Critical constants under change: predict, then calculate

A model fluid has an assumed critical temperature Tc = 126.2 K and an assumed critical pressure pc = 3.40 MPa. How do the constants of its cubic equation of state respond when pc, Tc or the equation itself is changed?

With V the molar volume and b > 0, write

p = RT/(V − b) − a/(V² + ubV + wb²).

Here (u, w) is (0, 0) for van der Waals, (1, 0) for Redlich–Kwong and (2, −1) for Peng–Robinson. The coefficient a may depend on T; below, a means its value at Tc.

Step 1. The triple root

Set Z = pV/(RT), A = ap/(RT)² and B = bp/(RT). The equation becomes

Z³ − (1 + B − uB)Z² + (A + wB² − uB − uB²)Z − (AB + wB² + wB³) = 0.

At the critical point the first and second derivatives of p with respect to V vanish, so the cubic equals (Z − Zc)³.

Pause: what does the Z² term give?

It gives 3Zc = 1 + (1 − u)B. The other two terms give

3Zc² = A + wB² − uB − uB²
Zc³ = AB + wB² + wB³.

Solve for each equation:

• Van der Waals: A = 3Zc² and B = Zc/3, so Zc = 3/8, B = 1/8, A = 27/64.
• Redlich–Kwong: Zc = 1/3 and (B + 1/3)³ = 2/27, so B = (2^(1/3) − 1)/3 = 0.08664 and A = 1/(27B) = 0.4275.
• Peng–Robinson: 64B³ + 6B² + 12B − 1 = 0. The left side increases for B ≥ 0, so there is one positive root, B = 0.07780, and Zc = (1 − B)/3 = 0.3074.

In each case b = B·RTc/pc and a = A(RTc)²/pc. The van der Waals starting values are b = 38.6 cm³/mol and a = 0.137 Pa m⁶/mol².

Step 2. Multiply pc by 1.10, keep Tc

Pause: do a and b rise or fall?

Reasoning: a/b is proportional to RTc and stays fixed, while a/b² is proportional to pc and must rise. Hence b falls, and a falls by the same factor.

Calculation: both fall by 9.09 %, to b = 35.1 cm³/mol and a = 0.124 Pa m⁶/mol².

Step 3. Multiply Tc by 1.10, keep the original pc

Pause: which responds more strongly, a or b?

Reasoning: now a/b² is fixed and a/b rises. So b grows as Tc, and a as Tc².

Calculation: b rises by 10 % and a by 21 %. In Redlich–Kwong, a = k/√T with constant k. Therefore k = a√Tc grows as Tc^(5/2), here by 26.9 %.

Step 4. Change the equation, keep the original Tc and pc

Pause: order the three critical volumes.

Reasoning: 3Zc is 1 + B, 1 and 1 − B in turn, with B > 0. Since Vc = Zc·RTc/pc, the volume falls from van der Waals to Redlich–Kwong to Peng–Robinson.

Calculation:

• Van der Waals: Vc = 116 cm³/mol
• Redlich–Kwong: Vc = 103 cm³/mol, lower than van der Waals by 11.1 %
• Peng–Robinson: Vc = 94.9 cm³/mol, lower than van der Waals by 18.0 %

Fitting Tc and pc uses up both a and b, so Zc is set by the form of the equation.

Van der Waals, Redlich–Kwong and Peng–Robinson are compared here along their critical isotherms, with Tc = 126.2 K and pc = 3.40 MPa held fixed. All three curves level off at the same pressure pc, but each does so at its own critical volume, marked by a vertical line.

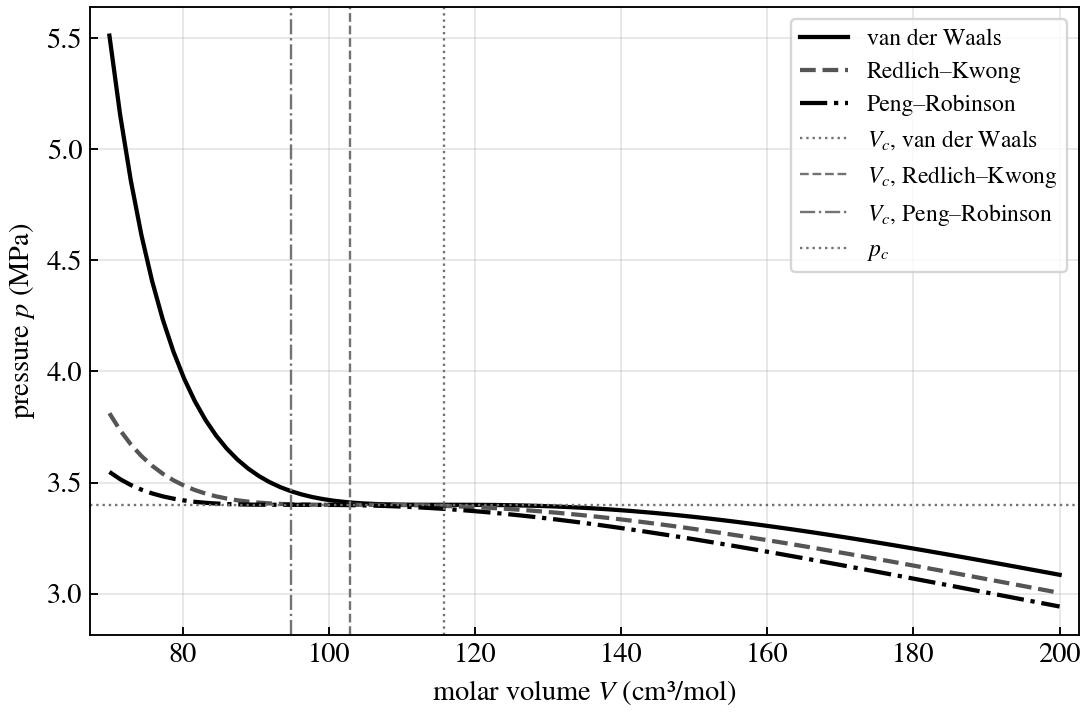

